Sensitivity sum rule for the saturation time of a surface reaction network

A half-cycle of atomic layer deposition is described by coverages that evolve under constant gas pressures. The saturation time t* is the time at which a chosen coverage first reaches a chosen value. The relative sensitivities of t* to all forward and reverse rate constants add up to −1. The derivation rests on a rescaling of time.

1. Premises and conventions

(a) The state of the surface is a set of mean-field coverages θ = (θ₁, …, θₙ). It obeys

dθ/dt = F(θ, k) = Σᵢ kᵢ gᵢ(θ).   (1)

The index i runs over every elementary process, and the forward and reverse directions of a reversible step count as two processes. The vector gᵢ contains the stoichiometric changes, the coverage factors and the gas pressures of process i. It is continuously differentiable in θ and contains no rate constant. Each rate is thus proportional to its own constant, and F has no term free of rate constants.

(b) Temperature and gas pressures are constant in time. The pressures and the initial state θ(0) = θ⁰ do not change when rate constants are varied.

(c) The chosen coverage z is one component of θ. It starts below the target value ζ, a fixed number, and first reaches it at a finite time t*. There its slope ż = dz/dt is not zero.

(d) All kᵢ are positive and are varied independently. The sensitivity to process i is the partial derivative

Sᵢ = ∂ ln t*/∂ ln kᵢ = (kᵢ/t*) ∂t*/∂kᵢ,   (2)

with all other constants held fixed.

The claim is Σᵢ Sᵢ = −1.

2. Multiplying all constants by one factor rescales time

Write θ(t; k) for the solution of (1) that starts from θ⁰. Because F is continuously differentiable in θ and k, this solution is unique and depends differentiably on t and k.

For a number λ > 0 define φ(t) = θ(λt; k). The chain rule gives

dφ/dt = λ F(φ, k) = Σᵢ (λkᵢ) gᵢ(φ) = F(φ, λk).

The function φ therefore solves the rate equations with constants λk. It also satisfies φ(0) = θ⁰. By uniqueness,

θ(t; λk) = θ(λt; k).   (3)

Take the component z of (3), differentiate with respect to λ and set λ = 1. The left side gives a sum over all constants, and the right side gives a time derivative:

Σᵢ kᵢ ∂z(t; k)/∂kᵢ = t ż(t; k).   (4)

3. Response of the crossing time

The crossing time satisfies z(t*(k); k) = ζ. Since z < ζ before t*, the slope at t* cannot be negative, and by premise (c) it is positive. The implicit function theorem then gives a differentiable crossing time for all constants close to k.

This crossing remains the first one. Choose a short interval around t* on which ż > 0. From time zero to the start of that interval, the gap ζ − z has a positive minimum. Both inequalities survive a sufficiently small change of k, because z and ż depend continuously on k, uniformly over a closed and bounded time interval. No earlier crossing can then appear.

Differentiating z(t*(k); k) = ζ with respect to kᵢ gives

ż ∂t*/∂kᵢ + ∂z/∂kᵢ = 0.

With definition (2), this becomes

Sᵢ = −kᵢ (∂z/∂kᵢ)/(t* ż), evaluated at t = t*.   (5)

The division is allowed because t* > 0 and ż > 0.

4. The sum

Adding (5) over all processes and inserting (4) at t = t* gives

Σᵢ Sᵢ = −(t* ż)/(t* ż) = −1.   (6)

This is the sum rule. Linearity of F in the coverages was not used, so the rule includes networks with products of coverages.

5. Three consequences

Target set as a fraction of saturation. Let ζ = f z_sat(k), where f is a fixed fraction and z_sat is the limit of z at long times, assumed to exist and to be differentiable in k. Letting t → ∞ in (3) gives z_sat(λk) = z_sat(k), hence Σᵢ kᵢ ∂z_sat/∂kᵢ = 0. Differentiating the crossing condition now gives

ż ∂t*/∂kᵢ + ∂z/∂kᵢ = f ∂z_sat/∂kᵢ.

The right side vanishes after multiplication by kᵢ and summation. Under the same conditions on the crossing, the sum remains −1.

Sensitivity of a reversible step. If the forward and reverse constants of step j are multiplied by the same factor, their ratio stays fixed. The resulting sensitivity is Xⱼ = Sⱼ + S₋ⱼ. When every step is reversible, (6) becomes Σⱼ Xⱼ = −1.

Common shift of all barriers. Let kᵢ = Aᵢ exp(−Eᵢ/RT), and add the same molar energy δ to every Eᵢ at fixed Aᵢ and T. All constants are multiplied by λ = exp(−δ/RT). By (3) the crossing time is divided by λ:

t* → t* exp(δ/RT).   (7)

Equation (7) holds for finite δ, since (3) holds for every positive λ.

6. Illustration: an aminosilane on isolated silanols

Consider a model in which an aminosilane with one Si–N bond, R₃Si–NR′₂, reacts with equivalent, non-interacting silanols on silica. Each site is a free silanol (fraction x), a silanol holding a molecular aminosilane complex (fraction y) or a silylated site (fraction z), with x + y + z = 1. The two reversible steps are

SiOH + R₃SiNR′₂(gas) ⇌ complex, with constants k₁ and k₋₁,
complex ⇌ SiOSiR₃ + HNR′₂(gas), with constants k₂ and k₋₂.

The aminosilane pressure is p = 100 Pa and the amine pressure is q = 20 Pa. The temperature is 500 K. The assumed rate constants at this temperature are

k₁ = 0.02 Pa⁻¹ s⁻¹,
k₋₁ = 3 s⁻¹,
k₂ = 1.5 s⁻¹,
k₋₂ = 0.002 Pa⁻¹ s⁻¹.

All sites start as free silanols, and the target is ζ = 0.8.

With a = k₁p, b = k₋₁, c = k₂ and d = k₋₂q, the rate equations are

dy/dt = a(1 − y − z) − (b + c)y + dz,
dz/dt = cy − dz.

The second equation gives y = (ż + dz)/c. Substitution into the first gives

z̈ + s ż + w z = ac, with s = a + b + c + d and w = ac + ad + bd.

The decay rates are α = (s − √(s² − 4w))/2 and β = (s + √(s² − 4w))/2. They are real and distinct because

s² − 4w = (a + b − c − d)² + 4bc > 0.

They are positive because s and w are positive. The initial conditions y = z = 0 imply ż = 0 at t = 0, so

z(t) = (ac/w) [1 − (β e^(−αt) − α e^(−βt))/(β − α)],   (8)

ż(t) = ac (e^(−αt) − e^(−βt))/(β − α).

The slope is positive for every t > 0. The coverage therefore rises steadily towards z_sat = ac/w = 0.9375, which lies above the target, and crosses the target once with nonzero slope. All premises are met.

The decay rates are α = 0.5327 s⁻¹ and β = 6.007 s⁻¹. Solving z(t*) = ζ with (8) gives t* = 3.778 s.

Differentiating (8) with respect to each constant, including the dependence of α, β and w on it, and inserting the result into (5) gives

S₁ = -0.7790 (formation of the complex),
S₋₁ = 0.5644 (loss of the complex to the gas),
S₂ = -0.9078 (silylation),
S₋₂ = 0.1223 (return of the amine).

The forward constants shorten the time when raised, and the reverse constants lengthen it. The four unrounded values add up to −1. Grouped by reversible step, they give X₁ = -0.2146 and X₂ = -0.7854, with the same sum.

For an assumed common barrier shift of δ = 5 kJ/mol, equation (7) multiplies the model's saturation time by 3.33, from 3.78 s to 12.6 s.

On a logarithmic time axis, the common barrier shift moves the whole uptake curve to later times without changing its shape or its final level. The curves show the silylated fraction z from (8) for the original barriers and for barriers raised by δ = 5 kJ/mol, at T = 500 K, p = 100 Pa and q = 20 Pa. The vertical lines mark where each curve reaches the target ζ = 0.8.

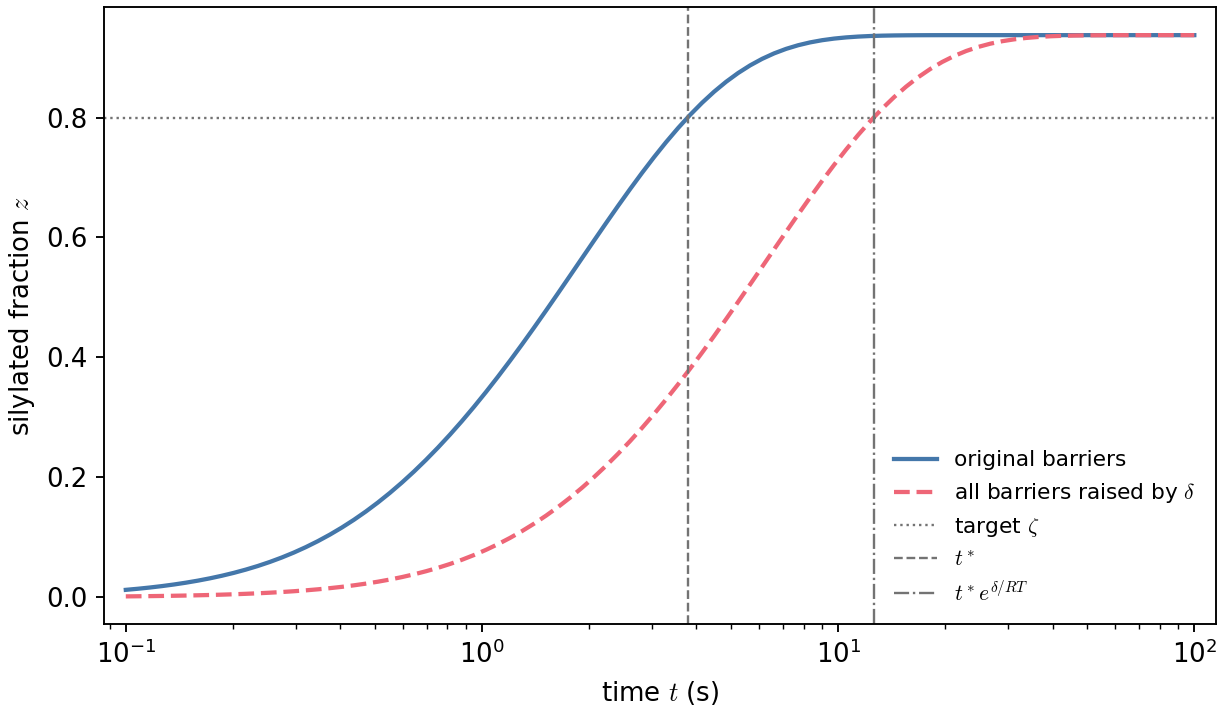

